\section*{Logarithmic entanglement growth from local integrals of motion}

\subsection*{The model}

\textbf{Lecturer:} Take a model chain of electron spins in gate-defined silicon quantum dots, with spacing $a$, and assume that it is many-body localised. It then has local integrals of motion $\tau_i$: commuting operators with eigenvalues $\pm1$, one per dot. Keep the one-body and two-body terms,
\begin{equation}
H=\sum_i h_i\tau_i+\sum_{i<j}J_{ij}\tau_i\tau_j .
\label{H}
\end{equation}
Cut the chain into halves $A$ and $B$ of $N$ spins each, so that $L=2Na$. Number the spins outwards from the cut, $i=1,2,\dots$ in $A$ and $j=1,2,\dots$ in $B$. Their distance is $(i+j-1)a$, and the couplings across the cut have size $J_0q^{\,i+j-1}$ with $q=e^{-a/\xi}$.

\textbf{Student:} Every $\tau_i$ is conserved. How can anything spread?

\textbf{Lecturer:} Populations stay fixed, but phases do not. Start with each $\tau$-spin in $(|{\uparrow}\rangle+|{\downarrow}\rangle)/\sqrt2$. The phase that spin $i$ collects depends on the state of spin $j$, and this correlation entangles them. A pair at distance $r$ collects a phase of order one when $J_0e^{-r/\xi}t/\hbar=1$, so
\begin{equation}
r(t)=\xi\ln\kappa,\qquad \kappa=\frac{J_0t}{\hbar}.
\label{r}
\end{equation}
The claim is that the entropy $S=-\mathrm{Tr}\,\rho_A\ln\rho_A$ obeys
\begin{equation}
S(t)\simeq\frac{\xi\ln2}{a}\,\ln\frac{J_0t}{\hbar}
\label{claim}
\end{equation}
at leading order in $\ln\kappa$, until $r(t)$ reaches $L/2$.

\textbf{Student:} A radius is not an entropy. Why should every spin inside it contribute a full $\ln2$?

\textbf{Lecturer:} That needs proof, and here are two. Both use one simplification. All terms in (\ref{H}) commute, and the fields and the couplings inside one half generate unitaries acting on that half alone. They leave $S$ unchanged, so I drop them. What remains are the phases $\phi_{ij}=J_{ij}t/\hbar$ with $i$ in $A$ and $j$ in $B$.

\subsection*{First derivation: bounds for random couplings}

\textbf{Lecturer:} Let $J_{ij}=J_0\,g_{ij}\,q^{\,i+j-1}$, with independent Gaussian $g_{ij}$ of mean zero and variance one. An overbar denotes the average over them. Let $m$ be the integer part of $r(t)/a$, and take $1\le m\le N$.

First, an upper bound. Tracing out all other spins leaves spin $i$ with equal populations and an off-diagonal element $c_i/2$, where
\begin{equation}
c_i=\prod_j\cos2\phi_{ij}.
\end{equation}
Its eigenvalues are $(1\pm c_i)/2$. The binary entropy satisfies $S_i\le\ln2\,\sqrt{1-c_i^2}$, and
\begin{equation}
1-c_i^2\le\sum_j\sin^22\phi_{ij}\le4\sum_j\phi_{ij}^2 .
\end{equation}
The average of a square root is at most the square root of the average, so
\begin{equation}
\overline{S_i}\le2\ln2\,\kappa\Big(\sum_{j\ge1}q^{2(i+j-1)}\Big)^{1/2}
=\frac{2\ln2\,\kappa\,q^{\,i}}{\sqrt{1-q^2}} .
\label{tail}
\end{equation}
By subadditivity $S\le\sum_iS_i$. Use $S_i\le\ln2$ for $i\le m$ and (\ref{tail}) for $i>m$. Since $\kappa q^{m+1}<1$, the geometric sum gives
\begin{equation}
\overline S\le m\ln2+\frac{2\ln2}{(1-q)\sqrt{1-q^2}} .
\label{upper}
\end{equation}

\textbf{Student:} That only says the entropy grows no faster. Spins in $A$ could all be correlated with the same few spins in $B$.

\textbf{Lecturer:} The purity rules that out. Write $\alpha,\alpha'$ for two configurations of $A$, with entries $\pm1$. For each spin $j$ the sum over its two configurations is the square of a cosine, so
\begin{equation}
\mathrm{Tr}\,\rho_A^2=\frac1{4^N}\sum_{\alpha,\alpha'}\prod_{j}\cos^2\theta_j,\qquad
\theta_j=\sum_i\phi_{ij}(\alpha_i-\alpha'_i).
\label{purity}
\end{equation}
Let $n_i=1$ where $\alpha$ and $\alpha'$ differ and $n_i=0$ where they agree. Each value has probability $1/2$. For given $\alpha,\alpha'$ the $\theta_j$ are independent Gaussians with variance $4\kappa^2\sum_in_iq^{2(i+j-1)}$. Because $\cos^2\theta=(1+\cos2\theta)/2$ and a Gaussian of variance $v$ has $\overline{\cos2\theta}=e^{-2v}$,
\begin{equation}
\overline{\mathrm{Tr}\,\rho_A^2}=\Big\langle\prod_{j=1}^N\frac12\Big[1+\exp\Big(-8\kappa^2\sum_in_iq^{2(i+j-1)}\Big)\Big]\Big\rangle_{n} .
\label{avg}
\end{equation}

Let $k$ be the site nearest the cut with $n_k=1$; this value has probability $2^{-k}$. If $k\le m$, the factors with $j\le m-k+1$ have $\kappa q^{k+j-1}\ge1$. Counting these factors from the outermost one inwards, with $s=0,1,\dots$, each is at most $\frac12[1+\exp(-8q^{-2s})]$. Their product is at most $C\,2^{-(m-k+1)}$, where
\begin{equation}
C=\prod_{s=0}^{\infty}\left[1+\exp(-8q^{-2s})\right]
\end{equation}
is a finite constant. The cases without a differing site among the first $m$ have probability $2^{-m}$ and a product of at most one. Adding up,
\begin{equation}
\overline{\mathrm{Tr}\,\rho_A^2}\le\sum_{k=1}^m2^{-k}\,C\,2^{-(m-k+1)}+2^{-m}
=2^{-m}\Big(1+\frac{Cm}2\Big).
\label{pbound}
\end{equation}
The R\'enyi entropy $S_2=-\ln\mathrm{Tr}\,\rho_A^2$ never exceeds $S$, and Jensen's inequality gives $\overline{S_2}\ge-\ln\overline{\mathrm{Tr}\,\rho_A^2}$. Therefore
\begin{equation}
\overline S\ge m\ln2-\ln\Big(1+\frac{Cm}2\Big).
\label{lower}
\end{equation}
The bounds (\ref{upper}) and (\ref{lower}) share the leading term $m\ln2$, and $m$ differs from $(\xi/a)\ln\kappa$ by less than one. For long chains and large $\kappa$ this is (\ref{claim}).

\textbf{Student:} Put numbers in. How far apart are the bounds?

\textbf{Lecturer:} Assume $a=60$ nm, $\xi=90$ nm, $J_0=0.001$ meV and $N=20$ for the model chain. At $t=0.01$ ms the radius is $867$ nm and $m=14$. The averaged entropy lies between $7.62$ and $13.0$. The upper excess over $m\ln2$ is independent of time and the lower deficit grows as $\ln m$, so the slope is fixed although the offset is not. The leading law gives $2.39$ of entropy per decade of time.

\subsection*{Second derivation: spins as binary digits}

\textbf{Student:} Could the slope be an artefact of averaging over Gaussian couplings?

\textbf{Lecturer:} Remove the randomness altogether. Choose $\xi=pa/\ln2$ with a positive integer $p$. Let $i$ and $j$ interact if they leave the same remainder on division by $p$, with the fixed coupling $J_{ij}=J_0q^{\,i+j-1}$. Set the other couplings across the cut to zero. The chain splits into $p$ independent classes $c=1,\dots,p$. Inside a class, $i=c+p(\mu-1)$ and $j=c+p(\nu-1)$, and one step in $\mu$ or $\nu$ halves the coupling because $q^p=1/2$.

Write $\tau=1-2b$ with a bit $b=0$ or $1$, and read the bits as binary fractions:
\begin{equation}
x=\sum_\mu b_\mu2^{-\mu},\qquad y=\sum_\nu b_\nu2^{-\nu}.
\end{equation}
The product $\tau_i\tau_j$ contains $4b_\mu b_\nu$ and terms that act on one half alone. Summing the former over a class gives the phase $T_cxy$, with
\begin{equation}
T_c=16\kappa\,e^{-(2c-1)a/\xi}.
\end{equation}
For infinitely long halves, all bit strings have equal weight, so $x$ and $y$ are uniform on $[0,1]$. Up to local unitaries, the wavefunction of a class is a Fourier kernel, $\psi(x,y)=e^{-iT_cxy}$.

\textbf{Student:} Where does a logarithm come from in a Fourier kernel?

\textbf{Lecturer:} From the number of waves it resolves. With $u=x-x'$, which has density $1-|u|$, the purity of one class is
\begin{equation}
P(T)=2\int_0^1(1-u)\left[\frac{\sin(Tu/2)}{Tu/2}\right]^2du .
\label{fourier}
\end{equation}
The integral follows by parts, in terms of the sine and cosine integrals and Euler's constant $\gamma$:
\begin{equation}
P(T)=\frac4{T^2}\left[T\,\mathrm{Si}(T)-1+\cos T-\gamma-\ln T+\mathrm{Ci}(T)\right].
\label{closed}
\end{equation}
As $T\to\infty$, $\mathrm{Si}(T)\to\pi/2$, and hence $T\,P(T)\to2\pi$. The effective number of Schmidt states, $1/P$, grows as $T/2\pi$, linearly in time. The classes are independent, so their R\'enyi entropies add:
\begin{equation}
S_2=\sum_{c=1}^p\ln\frac{T_c}{2\pi}+o(1)
=p\,\ln\frac{4\kappa}\pi+o(1),\qquad p=\frac{\xi\ln2}a .
\label{second}
\end{equation}
Here $\sum_c(2c-1)=p^2$ and $p^2a/\xi=p\ln2$ were used. The slope is that of (\ref{claim}), with no average taken.

The plot below shows $S_2$ against $\kappa$ for infinitely long halves with $p=1$ and $p=3$, computed from (\ref{closed}) by adding the classes, together with the logarithmic law in (\ref{second}). Each full result approaches its straight line from above, and the line for $p=3$ is three times as steep as that for $p=1$.

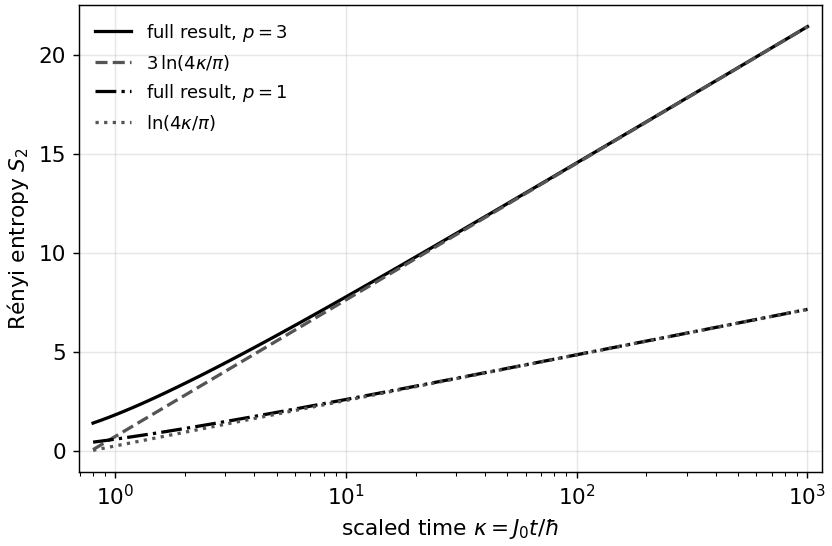

\textbf{Student:} This is $S_2$. What about $S$ itself?

\textbf{Lecturer:} For $p=1$ and finite halves there are times when the two coincide. Turn the bits of each half into integers $m_A,m_B=0,\dots,2^N-1$. The phase is then $8\kappa\,4^{-N}m_Am_B$. At
\begin{equation}
t_N=\frac{\pi}{4}\,\frac\hbar{J_0}\,2^N
\label{tn}
\end{equation}
it equals $2\pi m_Am_B/2^N$, so the matrix of amplitudes is a discrete Fourier transform divided by $2^{N/2}$. That transform is unitary. All $2^N$ Schmidt weights are equal, and $S=S_2=N\ln2=\ln(4J_0t_N/\pi\hbar)$. Because $2^N=e^{L/2\xi}$ here, the chain reaches its maximum entropy at a time proportional to $e^{L/2\xi}$.

\subsection*{The plateau}

\textbf{Student:} Why $L/2$ in the exponent, when the chain has length $L$?

\textbf{Lecturer:} The outermost spin of $A$ needs a partner across the cut, and the nearest one is $L/2$ away. In the first derivation, $m=N$ is reached at
\begin{equation}
t_{\mathrm{sat}}=\frac\hbar{J_0}\,e^{L/2\xi},
\label{sat}
\end{equation}
which is $0.406$ ms for the assumed parameters. There (\ref{lower}) puts $\overline S$ within $\ln(1+CN/2)$ of the maximum, $N\ln2$.

\textbf{Student:} Then the plateau is thermal. Isn't it supposed to stay below that?

\textbf{Lecturer:} It depends on the initial state. Tilt all $\tau$-spins so that their populations are $(1\pm\mu)/2$. These are conserved, so subadditivity gives
\begin{equation}
S\le-N\sum_{\pm}\frac{1\pm\mu}2\ln\frac{1\pm\mu}2 ,
\label{sub}
\end{equation}
which is less than $N\ln2$ for $\mu\ne0$. Suppose that the $h_i$ are independent with mean zero and bounded variance, and that the couplings inside the halves are Gaussian with the same decay. The energy per spin then tends to zero for a long chain. That is the infinite-temperature value, because $H$ has zero trace, and the thermal entropy is $\ln2$ per spin. The tilted state therefore stays sub-thermal.

It still obeys a volume law. At late times the Gaussian average removes each phase unless the two configurations agree throughout $A$ or throughout $B$. With $w=(1+\mu^2)/2$, the chance that two draws of one spin agree,
\begin{equation}
\lim_{t\to\infty}\overline{\mathrm{Tr}\,\rho_A^2}=2w^N-w^{2N},
\label{late}
\end{equation}
so $\overline S\ge N\ln(1/w)-\ln2$ in that limit.

\subsection*{Without interactions}

\textbf{Student:} Set $J_{ij}=0$. Your entropy is then zero for good, so what saturates?

\textbf{Lecturer:} It is zero for a product state of the $\tau$-spins. Start instead from a product state of the bare spins $\sigma_i$, and let $\tau_i=U\sigma_iU^\dagger$, where $U$ is a circuit of two-spin gates with $g$ of them across the cut. Then
\begin{equation}
e^{-iHt/\hbar}=U\exp\Big(-\frac{it}{\hbar}\sum_ih_i\sigma_i\Big)U^\dagger .
\end{equation}
The middle factor creates no entanglement. Each gate across the cut multiplies the Schmidt rank by at most four, and $2g$ such gates act. Hence $S\le4g\ln2$ at all times, independent of $L$ if $g$ is.

\subsection*{Power-law couplings}

\textbf{Student:} Suppose the couplings decay algebraically instead, $J_{ij}=J_0g_{ij}(i+j-1)^{-\alpha}$. Setting one pair's phase to one gives a radius $\kappa^{1/\alpha}$ in units of $a$. Is that the entropy?

\textbf{Lecturer:} No, because many weak partners add in quadrature. Take infinite halves and $\alpha>3/2$. The sum in (\ref{tail}) becomes $\sum_{s\ge i}s^{-2\alpha}$, which is of order $i^{1-2\alpha}$. Spin $i$ thus dephases out to
\begin{equation}
R=\kappa^{2/(2\alpha-1)} ,
\label{R}
\end{equation}
rounded down to an integer. The spins beyond $R$ add at most a constant times $\kappa R^{3/2-\alpha}$, which is of order $R$, so $\overline S$ is at most of order $R$.

For the lower bound, Hoeffding's inequality says that fewer than $R/4$ of the first $R$ sites differ with probability at most $e^{-R/8}$. Otherwise the exponent in (\ref{avg}) has magnitude at least $8\kappa^2(R/4)(2R)^{-2\alpha}\ge2^{1-2\alpha}$ for each $j\le R$. So
\begin{equation}
\overline{\mathrm{Tr}\,\rho_A^2}\le e^{-R/8}+\left[\frac{1+\exp(-2^{1-2\alpha})}2\right]^R .
\end{equation}
Both terms are exponentially small in $R$, and $\overline S$ is at least of order $R$. The growth is algebraic, $\overline S\propto t^{2/(2\alpha-1)}$ up to bounded factors. For $\alpha=3$ the exponent is $2/5$, not $1/3$. With exponential decay the same sum over partners changes a constant factor and leaves the logarithm alone.

\subsection*{What each route assumes}

\textbf{Student:} So what did each derivation need?

\textbf{Lecturer:} Both need conserved $\tau_i$, two-body couplings whose scale decays as $e^{-r/\xi}$, and an initial product state of $\tau$-spins with equal populations.

The first route also assumes independent Gaussian couplings across the cut. It holds for any $\xi>0$ and bounds the disorder-averaged von Neumann entropy from both sides.

The second route assumes fixed couplings within classes, $\xi=pa/\ln2$ with integer $p$, and infinite halves for the growth law. It yields the R\'enyi entropy of a single chain including its constant term. For $p=1$ it also yields the von Neumann entropy of a finite chain at the time $t_N$.